Chiral magnetic effect and its vanishing in equilibrium

Conventions

The electron charge is −e, with e > 0, and SI units are used. The magnetic field B is uniform and static. Band n has energy εn(k) and Berry curvature Ωn = ∇k × i⟨un|∇k un⟩; the index n is dropped where one band is meant. A Weyl node of chirality χ = ±1 has the Hamiltonian H = χħv k·σ, with k counted from the node. R denotes χ = +1 and L denotes χ = −1. The Fermi function is f(ε) = 1/(exp[(ε − μ)/kBT] + 1). All energies, including the chemical potentials μR and μL of the two nodes, are counted from one common zero, and μ₅ = (μR − μL)/2.

The chain of problems establishes two statements:

(i) j = e²μ₅B/(2π²ħ²), independent of temperature, when the nodes are held at different chemical potentials.
(ii) j = 0 when the whole crystal has one chemical potential, even if the nodes lie at different energies.

Problem 1. Motion and counting of states

A wave packet in one band, without an electric field, obeys

ṙ = v − k̇ × Ω,  ħk̇ = −e ṙ × B,  v = (1/ħ)∇kε.

Here ε includes the energy −M·B of the orbital moment M of the packet. Find the velocity, the phase-space density of states and the current density of a uniform system.

Solution

Put b = e/ħ. Inserting the second equation into the first gives

ṙ = v + b(ṙ × B) × Ω = v + b[B(ṙ·Ω) − ṙ(B·Ω)].

The scalar product with Ω makes the two terms in the bracket cancel, so ṙ·Ω = v·Ω. Collecting the terms in ṙ then gives

D ṙ = v + b(v·Ω)B,  D = 1 + (e/ħ)B·Ω.

To count states, let the energy depend on r as well. The equations of motion become

b B × ṙ − k̇ = (1/ħ)∇rε,
ṙ − Ω × k̇ = (1/ħ)∇kε.

The 6 × 6 matrix acting on (ṙ, k̇) is antisymmetric: it is the symplectic form. By Liouville's theorem the conserved phase-space measure is the square root of its determinant. The determinant is (1 + bB·Ω)², so the number of states per volume is D d³k/(2π)³. The root is taken positive, which holds for |bB·Ω| < 1.

The magnetisation current is the curl of the magnetisation and vanishes in a uniform system. What remains is the sum over packets,

j = −e Σn ∫ d³k/(2π)³ D ṙ f
 = −e Σn ∫ d³k/(2π)³ v f − (e²/ħ)B Σn ∫ d³k/(2π)³ (v·Ω) f.

The factor D has cancelled against the denominator of ṙ. The second term carries the chiral magnetic effect.

Problem 2. Berry flux of a Weyl node

Find Ω in both bands of H = χħv k·σ, and the flux of Ω through a constant-energy sphere, counted along ∇kε.

Solution

The upper band has the projector P = (1 + χ k̂·σ)/2. In terms of P the curvature is

Ωz = i Tr(P[∂xP, ∂yP]),

where ∂x and ∂y are derivatives with respect to kx and ky. The product rule for Pauli matrices turns this into

Ωz = −(χ/2) k̂·(∂x k̂ × ∂y k̂) = −χkz/(2k³).

The other components follow by rotation:

upper band: Ω = −χk̂/(2k²),
lower band: Ω = +χk̂/(2k²).

The flux out of a sphere of area 4πk² is −2πχ in the upper band and +2πχ in the lower band.

Counted along ∇kε, the sign of the second flux changes, because the energy of the lower band falls with growing k. The flux along ∇kε is therefore −2πχ in both bands. It is the same just above and just below the node energy.

Problem 3. One chemical potential on a lattice

Let the bands of a crystal touch at isolated Weyl nodes, at energies that may all differ. Show that to first order in B the current vanishes when every state is filled according to one function f(ε).

Solution

Choose F(ε) with dF/dε = f. The first term of the current contains vf = (1/ħ)∇kF(ε). Its integral over the Brillouin zone is a surface integral. Opposite faces of the zone cancel, since F(ε) is periodic in k.

Small spheres must be cut out around the nodes. Their area falls as k², while the orbital moment, and with it the first-order change of F, grows as 1/k. Their contribution vanishes with the radius, so the first term is zero.

In the second term, Ω is already multiplied by B, so ε may be taken at B = 0. Away from the nodes ∇k·Ω = 0, and therefore

f ∇kε·Ω = ∇k·(FΩ).

The faces of the zone cancel again, but the small spheres now remain. If Cn is the flux of Ωn out of a node at energy ε₀, that node contributes

−F(ε₀) Σn Cn.

The two touching bands have the same energy ε₀ at the node, hence the same F(ε₀). By Problem 2 their fluxes are −2πχ and +2πχ. The sum is zero at each node separately, and no relation between the energies of different nodes was needed.

The same integral can be sorted by energy:

Σn ∫ d³k f ∇kε·Ω = ∫ dε f(ε) Φ(ε).

Φ(ε) is the total Berry flux, summed over bands, through the surfaces of constant energy ε, counted along ∇kε. The proof holds for any smooth f, so Φ(ε) = 0 at every energy other than the node energies themselves. This proves statement (ii) to first order in B.

Problem 4. Two nodes at different energies, explicitly

Take the model

H = ħv(kxσx + kyσy) + m(q)σz + u sin q,
m(q) = −t cos q,  q = kz a,  0 < u < t,

where a is the lattice period along z. Find the nodes and follow the Berry flux at an energy E between them.

Solution

The bands touch where kx = ky = 0 and cos q = 0, so at q = ±π/2. Near q = +π/2, m rises with slope t, which gives χ = +1 and the node energy +u. Near q = −π/2, m falls, which gives χ = −1 and the node energy −u. The nodes differ in energy by 2u.

Let p = ħv(kx² + ky²)^(1/2) and s = E − u sin q. The surface of energy E is p² = s² − m², in the upper band for s > 0 and in the lower band for s < 0. On it the upper-band curvature, in the coordinates p and q, is

Ωp = −p m′/(2|s|³),  Ωq = −m/(2|s|³),

where a prime means d/dq. The outward flux through a surface p(q) is 2π∫dq (pΩp − pp′Ωq). In the lower band both the curvature and the direction of ∇kε relative to the outward normal change sign, so the same expression applies:

Φ = −π ∫ dq (p²m′ − m pp′)/|s|³ = −π ∫ dq (m/|s|)′.

The second form follows from pp′ = ss′ − mm′. The integral runs over the intervals of q in which |s| > |m|.

At the end of such an interval m/|s| is +1 or −1. Between two intervals |s| < |m|, so m keeps its sign there, and m/|s| has equal values at the two edges of the gap. Going once around the periodic q, the changes of m/|s| inside the intervals thus add up to zero, and Φ = 0.

For numbers, measure energies in units of t and assume u = 0.3 and E = 0.1. Integrating the first form of Φ over the pocket around each node gives

node at +π/2 (lower band): −6.28
node at −π/2 (upper band): 6.28

These are −2π and +2π. A hole pocket and an electron pocket cancel, although they belong to different bands.

Problem 5. Nodes at different chemical potentials

Now let node χ be filled with a Fermi function fχ of chemical potential μχ, at the common temperature T. Assume linear dispersion over the energies at which fχ differs from the equilibrium function f₀ of chemical potential μ₀. Find the current to first order in B.

Solution

The current for f₀ is zero by Problem 3, so it suffices to insert the difference fχ − f₀. This difference vanishes far above and far below the chemical potentials, so no cut-off is needed.

The first term of the current is again the integral of a gradient. Its potential can be chosen to vanish far from the node in each band, and the small sphere at the node gives nothing. In the second term, the flux −2πχ from Problem 2 applies at each energy:

jχ = −(e²/ħ²) B/(2π)³ · (−2πχ) ∫ dε (fχ − f₀)
 = χ e²B/(4π²ħ²) · ∫ dε (fχ − f₀).

The derivative of the last integral with respect to μχ is −∫dε ∂fχ/∂ε = 1, and the integral is zero at μχ = μ₀. It therefore equals μχ − μ₀ at every temperature. Adding both nodes removes μ₀:

j = e²(μR − μL)B/(4π²ħ²) = e²μ₅B/(2π²ħ²).

This is statement (i). Neither v nor T appears.

The derivation also fixes the meaning of μR and μL. They describe the filling relative to a common zero of energy. If each were counted from its own node, a crystal in equilibrium with nodes at ER and EL would be assigned μ₅ = −(ER − EL)/2 and a current that Problem 3 rules out.

Problem 6. The same results from Landau levels

The preceding steps were of first order in B. Let B = Bẑ with B > 0, and treat H = χv σ·(p + eA) by quantum mechanics. Find the current of Problem 5, and check the equilibrium result for the model of Problem 4.

Solution

With π = p + eA the commutator is [πx, πy] = −iħeB. Hence πx − iπy = (2ħeB)^(1/2) α, where α is a lowering operator with [α, α†] = 1. For spinors built from oscillator states N − 1 (spin up) and N (spin down), H reduces to a 2 × 2 matrix with energies

ε = ±v(ħ²kz² + 2Nħ eB)^(1/2),  N = 1, 2, 3, …

The state with N = 0 has spin down and no partner. Its energy is

ε = −χħv kz.

Each level holds eB/(2πħ) states per area for each kz. The levels with N ≥ 1 are even in kz, so their velocities cancel in the current. The level N = 0 has velocity −χv, and ∫dkz = ∫dε/(ħv), so

jχ = −e · eB/(2πħ) · (−χv) · 1/(2πħv) · ∫ dε (fχ − f₀)
 = χ e²B(μχ − μ₀)/(4π²ħ²).

This is the result of Problem 5, now without the premise of a weak field.

For the lattice model of Problem 4 the same operators give

N = 0: ε = u sin q − m(q),
N ≥ 1: ε = u sin q ± (m² + 2Nħv²eB)^(1/2).

Every level is periodic in q. For one common f, the current of a level is proportional to ∫dq (dε/dq) f(ε), which is the change of F(ε) over a full period, and so is zero. The equilibrium current along B vanishes in this model at any field strength. The level N = 0 passes both nodes, with opposite slopes, and its two halves cancel.

The level N = 0 passes through both node energies, whereas the two levels N = 1 remain separated by a gap at every q. Their energies are plotted over one period for u = 0.3t and an assumed field strength given by 2ħv²eB = 0.25t². Of these levels, only N = 0 crosses the common chemical potential, assumed here to be μ = 0.1t, and it does so once while rising and once while falling.

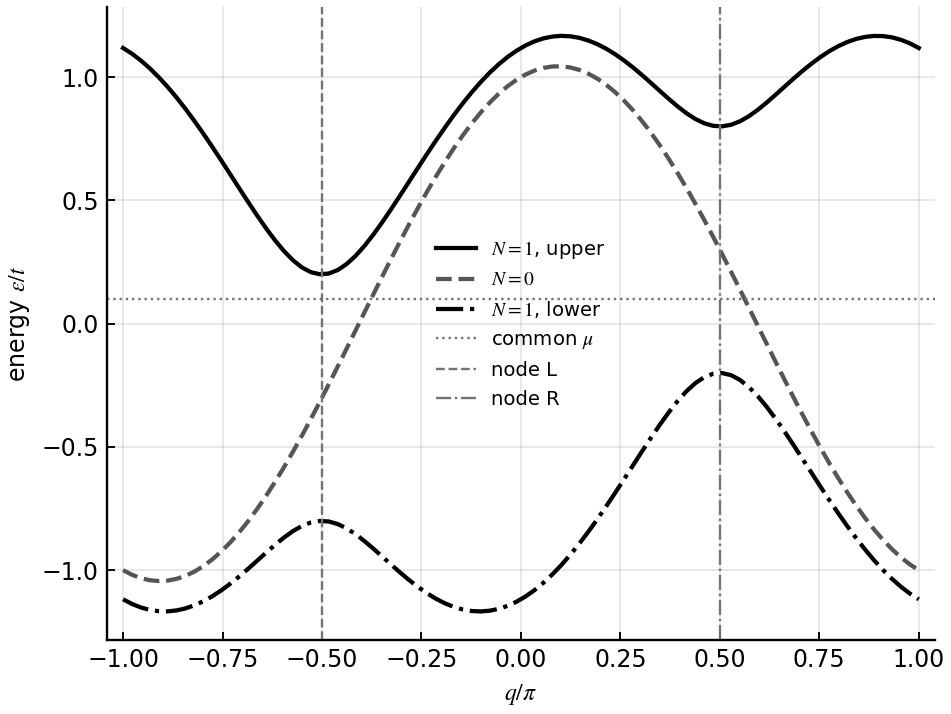

Problem 7. Sustaining the imbalance

Apply an electric field E along B to two nodes with equal v. Let scattering between the nodes return their densities to equilibrium with the time constant τ, let scattering within each node keep it at a Fermi function, and let the levels N ≥ 1 stay completely filled or empty. Find μ₅ in the steady state.

Solution

The field drives kz at the rate −eE/ħ. In the level N = 0 the energy then changes at the rate χevE, so node R gains electrons and node L loses them:

dnχ/dt = χ · eB/(2πħ) · eE/(2πħ) = χ e²EB/(4π²ħ²).

In the steady state the density change is τ times this rate. The level has eB/(4π²ħ²v) states per volume and energy. Dividing gives μχ − μ₀ = χevEτ, and hence

μ₅ = evEτ,  j = e³vτEB/(2π²ħ²).

The electrical power per volume is jE = 2μ₅ · e²EB/(4π²ħ²). This equals the rate of transfer between the nodes times μR − μL, so the source that maintains the imbalance pays for the current. When E is switched off, μ₅ and j decay as exp(−time/τ), and the equilibrium value j = 0 is recovered.

Problem 8. ZrTe₅ at 5 T and 20 K

Represent ZrTe₅ by a model with one pair of Weyl nodes, as in Problem 4, with B along z. All parameters of the model are assumed: an isotropic node velocity v = 5 × 10⁵ m/s, a node separation in energy ER − EL = 10 meV, and an inter-node time τ = 10 ps. The equilibrium chemical potential is assumed to lie midway between the nodes. Find the current along B (a) in equilibrium and (b) with an assumed field E = 100 V/m along B.

Solution

First check the premise on the levels N ≥ 1. Measured from its node, the edge of the level N = 1 lies at

v(2ħeB)^(1/2) = 40.6 meV,

while kBT = 1.72 meV. In case (b), the chemical potential is at most (ER − EL)/2 + μ₅ away from a node energy. The thermal occupation at the edge is then at most 1.5 × 10⁻⁹, and the same bound holds for holes in the mirror levels. The model drops these occupations.

(a) One chemical potential fills all levels. By Problem 6,

j = 0,

in spite of the energy separation of the nodes. Counting the chemical potential from each node would have given μ₅ = −5.00 meV and a spurious current density of −4.68 × 10⁴ A/cm².

(b) Problem 7 gives the imbalance

μ₅ = evEτ = 0.500 meV,

and the chiral magnetic current density is

j = e²μ₅B/(2π²ħ²) = 4680 A/cm², along B.

The thermal energy exceeds μ₅ here, so the Fermi functions of the two nodes overlap strongly. The current is nevertheless unchanged by this smearing, because ∫dε (fR − fL) = 2μ₅ at any temperature. For this model of ZrTe₅, the magnetic field alone drives no current along itself; the current in (b) rests on the difference between μR and μL that the electric field maintains.